# Appendix A. Focus-ring voltage that compensates ring erosion

## Geometry, conventions and premises

A wafer is surrounded by a focus ring, and a plasma lies above both. The height $z$ is measured upward from the wafer surface. The top of the ring lies at $z=-\delta$, so that $\delta>0$ denotes a recess. Subscripts $w$ and $r$ refer to wafer and ring. Each surface is covered by a sheath of thickness $s$, whose upper boundary is the sheath edge.

The depth $x$ is measured downward from the local sheath edge, where the potential is taken as zero. The electrostatic potential is written $-\Phi(x)$, so that $\Phi\ge 0$ is the potential drop and $\Phi'=d\Phi/dx$ is the downward field. The sheath voltage is the positive quantity $V=\Phi(s)$. Units are SI, and $e$ is the elementary charge. The results hold under five premises.

1. At the sheath edge the plasma consists of Maxwellian electrons of temperature $T_e$ and one species of cold, singly charged positive ions of mass $M$, both of density $n_s$. The ions enter at the Bohm speed $u_B$ and carry the current density
$$J=en_su_B,\qquad u_B=\sqrt{k_BT_e/M}. \tag{A1}$$
2. Ions cross the sheath without collisions, and none are created in it.
3. The sheath voltage satisfies $eV\gg k_BT_e$. Accordingly, the ion energy and the field at the sheath edge are set to zero while $J$ keeps the value (A1), and the electron density falls to zero in a step.
4. Wafer and ring each carry a planar, one-dimensional sheath, called a column. The vertical wall of the step and any gap between wafer and ring are left out.
5. The quantities $n_s$, $T_e$ and $V_w$ stay fixed when the ring erodes or its voltage is changed.

## Problem 1. The Child-law sheath

*For a steady sheath of voltage $V$, find the potential profile, the thickness, the ion charge per unit area and the ion transit time.*

**Solution.** Energy conservation gives the ion speed $v=\sqrt{2e\Phi/M}$. Current continuity gives the ion charge density $J/v$. Poisson's equation is therefore

$$\Phi''=\frac{J}{\varepsilon_0v}=\kappa\,\Phi^{-1/2},\qquad \kappa=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}}. \tag{A2}$$

Multiplying by $\Phi'$ and integrating from the edge, where $\Phi=\Phi'=0$, gives $\tfrac12\Phi'^2=2\kappa\Phi^{1/2}$, or $\Phi'=2\kappa^{1/2}\Phi^{1/4}$. Separation of variables gives $\tfrac43\Phi^{3/4}=2\kappa^{1/2}x$, so that

$$\Phi(x)=Ax^{4/3},\qquad A=\left(\frac{9\kappa}{4}\right)^{2/3}. \tag{A3}$$

The coefficient $A$ is fixed by the plasma and does not contain $V$. The sheath voltage determines the depth at which this profile meets the surface, through $V=As^{4/3}$. Solving for $s$ and inserting (A1) gives the Child law in two forms:

$$s^2=\frac{4\varepsilon_0}{9J}\sqrt{\frac{2e}{M}}\,V^{3/2},\qquad s=\frac{\sqrt2}{3}\,\lambda_D\left(\frac{2eV}{k_BT_e}\right)^{3/4}. \tag{A4}$$

Here $\lambda_D=\sqrt{\varepsilon_0k_BT_e/(e^2n_s)}$ is the Debye length at the sheath edge. The ion mass has cancelled from the second form because $J\sqrt M$ does not depend on it.

By Gauss's law the ion charge per unit area is $Q=\varepsilon_0\Phi'(s)$. The ion speed varies as $v=v_s(x/s)^{2/3}$, where $v_s=\sqrt{2eV/M}$ is the impact speed. Hence

$$Q=\frac{4\varepsilon_0V}{3s},\qquad \tau=\int_0^s\frac{dx}{v}=\frac{3s}{v_s}. \tag{A5}$$

Since $Q$ is also the integral of $J/v$ across the sheath, the charge and the transit time $\tau$ obey $Q=J\tau$.

## Problem 2. The condition for a level sheath edge

*Find the ring sheath voltage that puts the sheath edges over wafer and ring at the same height. Take the same $T_e$ in both columns, first with different edge densities $n_w$ and $n_r$, then with equal ones.*

**Solution.** The edge over the wafer lies at $z=s_w$, and the edge over the ring lies at $z=s_r-\delta$. They are level when

$$s_r=s_w+\delta. \tag{A6}$$

By (A1) to (A3), $A$ is proportional to $n_s^{2/3}$ at fixed $T_e$. Dividing $V_r=A_rs_r^{4/3}$ by $V_w=A_ws_w^{4/3}$ and inserting (A6) gives

$$\frac{V_r}{V_w}=\left(\frac{n_r}{n_w}\right)^{2/3}\left(1+\frac{\delta}{s_w}\right)^{4/3}.$$

For equal densities, which are taken from here on, the two columns share one coefficient $A$, and the compensating voltage is

$$\boxed{V_r=V_w\left(1+\frac{\delta}{s_w}\right)^{4/3}.} \tag{A7}$$

The derivation requires $s_r>0$, that is, $\delta>-s_w$, and premise 3 in both columns, that is, $eV_w\gg k_BT_e$ and $eV_r\gg k_BT_e$.

The recess enters through the ratio $u=\delta/s_w$. To first order in $u$,

$$V_r\simeq V_w\left(1+\tfrac43u\right). \tag{A8}$$

The second derivative of $(1+u)^{4/3}$ is $\tfrac49(1+u)^{-2/3}$, which is positive. The curve therefore lies above its tangent, and (A8) underestimates the required voltage for every $u\ne0$. By (A4), $u$ is proportional to $\delta\,n_s^{1/2}\,T_e^{1/4}\,V_w^{-3/4}$. A given recess thus calls for a larger fractional correction in a denser plasma or at a lower wafer voltage.

## Problem 3. The consequence of an uneven edge

*Let $\Delta$ be the height of the edge over the ring minus that over the wafer. Find $\Delta$ for arbitrary $V_r$, compare the potentials of the two columns at equal height, and find the range of $V_r$ for which $|\Delta|\le\Delta_m$, with $\Delta_m<s_w+\delta$.*

**Solution.** With a common $A$, the thickness ratio is $s_r/s_w=(V_r/V_w)^{3/4}$. The edge offset is then

$$\Delta=s_r-\delta-s_w=s_w\left[\left(\frac{V_r}{V_w}\right)^{3/4}-1\right]-\delta. \tag{A9}$$

If the ring is kept at $V_r=V_w$, then $\Delta=-\delta$: the edge sinks by the full depth of the recess.

Consider a height $z\ge0$ that lies below both edges. Its depth is $s_w-z$ in the wafer column and $s_w+\Delta-z$ in the ring column. Equation (A3) gives

$$\Phi_r-\Phi_w=A\left[(s_w+\Delta-z)^{4/3}-(s_w-z)^{4/3}\right]. \tag{A10}$$

This difference has the sign of $\Delta$. For $\Delta<0$ the drop is smaller over the ring, so the electrostatic potential there is higher than over the wafer at the same height. The lateral field between the columns then points from ring to wafer and deflects positive ions inward. For $\Delta>0$ it deflects them outward.

For $\Delta=0$ the difference (A10) vanishes at every height between the wafer plane and the edge. In particular, the drop over the ring at $z=0$ equals $V_w$, and the additional voltage $V_r-V_w$ falls across the recess, below the wafer plane. Condition (A7) therefore aligns all equipotentials above the wafer plane together with the edge. Within premise 4 no lateral field remains there, and the ions reach the wafer along its normal.

Since $\Delta$ increases with $V_r$, setting $\Delta=\mp\Delta_m$ in (A9) gives the ends of the allowed range:

$$V_w\left(1+\frac{\delta-\Delta_m}{s_w}\right)^{4/3}\le V_r\le V_w\left(1+\frac{\delta+\Delta_m}{s_w}\right)^{4/3}. \tag{A11}$$

## Problem 4. The sheath over an insulating ring

*An insulating ring passes no direct current, so its surface must collect as many electrons as ions in each period of a periodic drive. Take the following two-level model. For a fraction $D$ of the period $t_p$ the sheath is fully expanded and free of electrons. For the rest of the period it is collapsed: electrons neutralise the ions down to the surface, the drop is zero, and the surface collects its electrons. Switching is instantaneous, and wafer and ring switch together. With $t_p\ll\tau$, the ions are taken to move in the period-averaged field. Show that (A7) holds for the averaged voltages, and find the sheath charge in the expanded phase.*

**Solution.** From here on $\Phi$ and $V$ denote period averages, and the sheath edge is the position of the electron front in the expanded phase. The ion charge density $J/v$ is steady, with $v=\sqrt{2e\Phi/M}$. At each depth it is unneutralised for the fraction $D$ of the time, so the averaged Poisson equation reads

$$\Phi''=\frac{DJ}{\varepsilon_0v}.$$

This is (A2) with $J$ replaced by $DJ$, and the boundary conditions are the same. The profile is again (A3), with $A$ multiplied by $D^{2/3}$. The thickness becomes

$$s=\frac{\sqrt2}{3\sqrt D}\,\lambda_D\left(\frac{2eV}{k_BT_e}\right)^{3/4}. \tag{A12}$$

Both columns have the same $D$ and hence again share one coefficient. Equations (A6) to (A11) therefore hold for the averaged quantities, with $s_w$ taken from (A12). The ions strike each surface with the energy $eV$, and their transit time is still $3s/v_s$.

The drop is zero in the collapsed phase, so in the expanded phase it must be $\Phi/D$ at each depth. The sheath voltage and the net sheath charge per unit area in that phase are

$$\hat V=\frac VD,\qquad Q=\frac{4\varepsilon_0V}{3Ds}. \tag{A13}$$

This $Q$ is the whole ion charge in the sheath, so $Q=J\tau$ as before. During one expanded phase the ions deliver the charge $JDt_p$ per unit area to the surface, which is the fraction $Dt_p/\tau$ of $Q$. Under the premise $t_p\ll\tau$ this ripple is dropped, and the free charge on the surface is treated as constant over a period.

## Problem 5. The voltage on the buried electrode

*The ring is a lossless insulating slab of relative permittivity $\varepsilon_q>1$ lying directly on an electrode. When new it has thickness $d_0$ and is flush with the wafer. After uniform erosion its thickness is $d=d_0-\delta>0$. The plasma potential is constant in time.*

*(a) Find the peak-to-peak electrode swing $U$ that keeps the edge level.*

*(b) Find the edge offset if the swing is left at its value $U_0$ for the new ring.*

**Solution.** (a) Let $\sigma$ be the free charge per unit area on top of the ring. Let $E_s$ and $E_q$ be the downward fields just above the surface and inside the slab. Gauss's law gives $\varepsilon_0\varepsilon_qE_q=\varepsilon_0E_s+\sigma$. The electrode potential lies below the surface potential by $E_qd$.

In the collapsed phase $E_s$ and the surface potential are zero. In the expanded phase $\varepsilon_0E_s=Q_r$ and the surface potential is $-V_r/D$. The two levels of the electrode potential are therefore

$$\varphi_{\rm high}=-\frac{\sigma d}{\varepsilon_0\varepsilon_q},\qquad \varphi_{\rm low}=-\frac{V_r}{D}-\frac{(\sigma+Q_r)\,d}{\varepsilon_0\varepsilon_q}.$$

Their difference, with $Q_r$ from (A13), is

$$U=\frac{V_r}{D}\left(1+\frac{4d}{3\varepsilon_qs_r}\right). \tag{A14}$$

The surface charge has cancelled. A constant added to both electrode levels changes $\sigma$ and leaves the periodic sheath unchanged, so the ring sheath is controlled through the swing. The second term in (A14) is the part of the swing that falls across the slab.

Define $y=s_r/s_w$ and $b=4d_0/(3\varepsilon_qs_w)$. With $V_r=V_wy^{4/3}$ and $d=d_0-us_w$, equation (A14) becomes

$$U=\frac{V_w}{D}\left[y^{4/3}+\left(b-\frac{4u}{3\varepsilon_q}\right)y^{1/3}\right]. \tag{A15}$$

The coefficient of $y^{1/3}$ is proportional to $d$ and hence positive. The right side thus increases with $y$, and each swing determines one sheath thickness. The edge is level for $y=1+u$, which requires

$$U_{\rm lev}=\frac{V_w}{D}\left[(1+u)^{4/3}+\left(b-\frac{4u}{3\varepsilon_q}\right)(1+u)^{1/3}\right]. \tag{A16}$$

For the new ring this gives $U_0=(1+b)V_w/D$. The derivative of (A16) is

$$\frac{dU_{\rm lev}}{du}=\frac{V_w}{3D}\,(1+u)^{-2/3}\left[4(1+u)\left(1-\frac1{\varepsilon_q}\right)+b-\frac{4u}{3\varepsilon_q}\right].$$

It is positive for $\varepsilon_q>1$ and $d>0$, so the swing must be raised throughout the erosion. The ratio $d/s_r$ in (A14) falls at the same time, and the swing therefore grows by a smaller factor than $V_r$. Multiplying $U_0$ by the factor $(1+u)^{4/3}$ of (A7) would overcompensate and lift the edge over the ring above that over the wafer.

(b) With $U=U_0$, equation (A15) reads

$$y^{4/3}+\left(b-\frac{4u}{3\varepsilon_q}\right)y^{1/3}=1+b,\qquad \Delta=s_w(y-1-u). \tag{A17}$$

For $u>0$ the left side is smaller than $1+b$ at $y=1$. It is larger than $1+b$ at $y=1+u$, because $U_{\rm lev}>U_0$. The root lies between these values, and so $-\delta<\Delta<0$. The thinner slab passes more of the swing to the sheath and makes up for part of the recess.

To find that part for a small recess, put $y=1+\eta$ and keep first-order terms in $\eta$ and $u$. This gives $(4+b)\eta/3=4u/(3\varepsilon_q)$, and hence

$$\Delta\simeq-(1-g)\,\delta,\qquad g=\frac{4}{\varepsilon_q(4+b)}. \tag{A18}$$

The self-compensated fraction $g$ is smaller than $1/\varepsilon_q$, since $b>0$.

## Problem 6. The voltage as a function of time

*Assume that the erosion yield per ion is proportional to the square root of the ion energy, and that the new ring recedes at the rate $R_0$. Find $\delta(t)$ and $V_r(t)$ when the edge is kept level from $t=0$ onward.*

**Solution.** The ion flux $J/e$ is fixed by premise 5, and the ion energy at the ring is $eV_r$. The recession rate is therefore $R_0(V_r/V_w)^{1/2}$. Inserting (A7) gives

$$s_w\frac{du}{dt}=R_0(1+u)^{2/3}.$$

Separating the variables and integrating from $u=0$ gives

$$t=\frac{3s_w}{R_0}\left[(1+u)^{1/3}-1\right]. \tag{A19}$$

Solving for $u$ and using (A7) once more yields

$$\delta(t)=s_w\left[\left(1+\frac{R_0t}{3s_w}\right)^3-1\right],\qquad V_r(t)=V_w\left(1+\frac{R_0t}{3s_w}\right)^4. \tag{A20}$$

The compensation raises the ion energy at the ring, and under the assumed yield law the erosion accelerates. The electrode swing at time $t$ follows by inserting $u=\delta(t)/s_w$ in (A16).

## Problem 7. A quartz ring in a chlorine etcher

*A model chlorine etcher has a quartz ring on a capacitively coupled electrode, driven as in Problems 4 and 5. The positive ions are assumed to be $\mathrm{Cl_2^+}$, of given mass 70.9 amu, and negative ions are assumed absent from the sheath and its edge. The quartz is modelled as a lossless insulator. All parameters in the following table are assumed, and the results are those of this model.*

| Assumed parameter | Value |
|---|---|
| Edge density $n_s$ | 2 × 10¹⁶ m$^{-3}$ |
| Electron temperature $k_BT_e$ | 3 eV |
| Mean wafer sheath voltage $V_w$ | 300 V |
| Drive frequency $1/t_p$ | 40 MHz |
| Expanded fraction $D$ | 0.5 |
| Initial ring thickness $d_0$ | 4 mm |
| Relative permittivity $\varepsilon_q$ | 4 |
| Initial recession rate $R_0$ | 0.5 nm/s |
| Edge tolerance $\Delta_m$ | 0.05 mm |
| Largest available swing $U_{\max}$ | 1000 V |

*(a) Find the wafer sheath thickness and check the premises on voltage and period.*

*(b) Find the compensating sheath voltage and swing for recesses of 0.25, 0.5 and 1 mm.*

*(c) Find the recess at which a constant swing exhausts the tolerance.*

*(d) Find the recess and the operating time up to which the supply can keep the edge level.*

**Solution.** (a) Equation (A1) gives $u_B$ = 2.02 km/s and $J$ = 6.47 A/m². The Debye length is 91.0 µm, and (A12) gives $s_w$ = 3.23 mm. The ions strike the wafer at 28.6 km/s after a transit time of 339 ns.

The two ratios in the premises are $eV_w/(k_BT_e)$ = 100 and $t_p/\tau$ = 0.074. At fixed $A$, the voltage scales as $s^{4/3}$ and the transit time as $s^{1/3}$. The thicker ring sheath therefore meets both premises with at least the same margin.

(b) The slab parameter is $b$ = 0.413, so the new ring needs the swing $U_0$ = 848 V. In the next table $V_r$ follows from (A7) and $U_{\rm lev}$ from (A16). The last column is the offset that would result from keeping the swing at $U_0$, found from the root of (A17).

| $\delta$ (mm) | $u$ | $V_r$ (V) | $U_{\rm lev}$ (V) | $\Delta$ at swing $U_0$ (mm) |
|---|---|---|---|---|
| 0 | 0 | 300 | 848 | 0 |
| 0.25 | 0.0774 | 331 | 901 | −0.193 |
| 0.5 | 0.155 | 364 | 955 | −0.386 |
| 1 | 0.310 | 430 | 1063 | −0.770 |

At the largest recess the sheath voltage must rise by 43.3 %, while the swing must rise by the smaller amount of 25.4 %. The linear rule (A8) would give 424 V, against the required 430 V. Scaling the swing by $(1+u)^{4/3}$ would give 1215 V, and by (A15) it would leave the edge over the ring too high by 0.52 mm.

(c) Equation (A18) gives $g$ = 0.227, so at constant swing the edge initially sinks by the fraction 0.773 of the recess. Putting $y=1+u-\Delta_m/s_w$ in (A17) and solving for $u$ shows that the tolerance is used up at a recess of 64.7 µm.

At a recess of 1 mm and constant swing, (A10) puts the potential of the ring column in the wafer plane 91 V above that of the wafer, so the ions are deflected inward. With an adjustable swing, (A11) keeps the edge within tolerance at a recess of 0.5 mm for ring sheath voltages from 357 V to 370 V.

(d) Since $U_{\rm lev}$ increases with $u$, the equation $U_{\rm lev}=U_{\max}$ has a single root within the thickness of the ring. It lies at a recess of 0.710 mm, so the last row of the table is beyond the reach of the supply. By (A19) this recess is reached after 369 hours of plasma operation. Over that time the model etcher keeps its sheath edge level by raising the electrode swing from 848 V to 1000 V, which raises the mean sheath voltage over the quartz ring from 300 V to 391 V.

The recess $\delta$ is varied in the figure, which shows the electrode swing at fixed $V_w$ = 300 V, $D$ = 0.5, $d_0$ = 4 mm, $\varepsilon_q$ = 4 and $s_w$ = 3.23 mm. The swing $U_{\rm lev}$ of (A16) rises almost linearly from $U_0$ and meets the supply limit at $\delta$ = 0.710 mm. The scaled swing $U_0(1+u)^{4/3}$ lies above it at every $\delta>0$, because it ignores that a smaller share of the swing falls across the slab as the ring erodes.

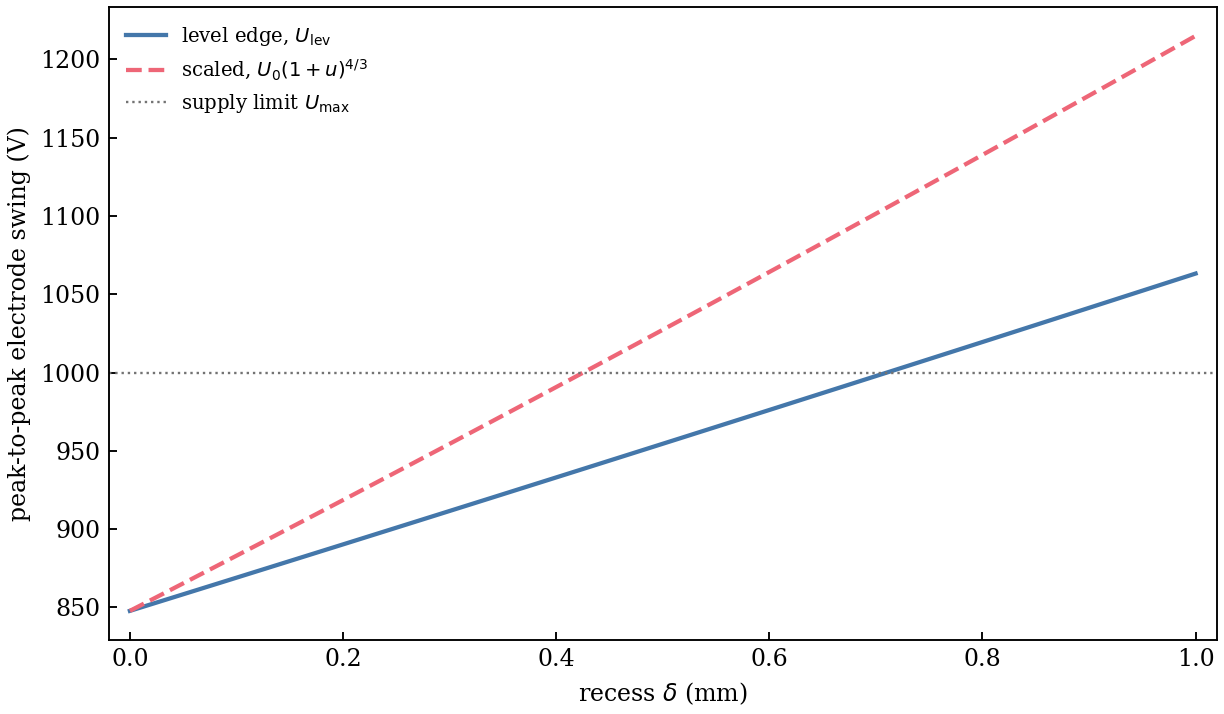

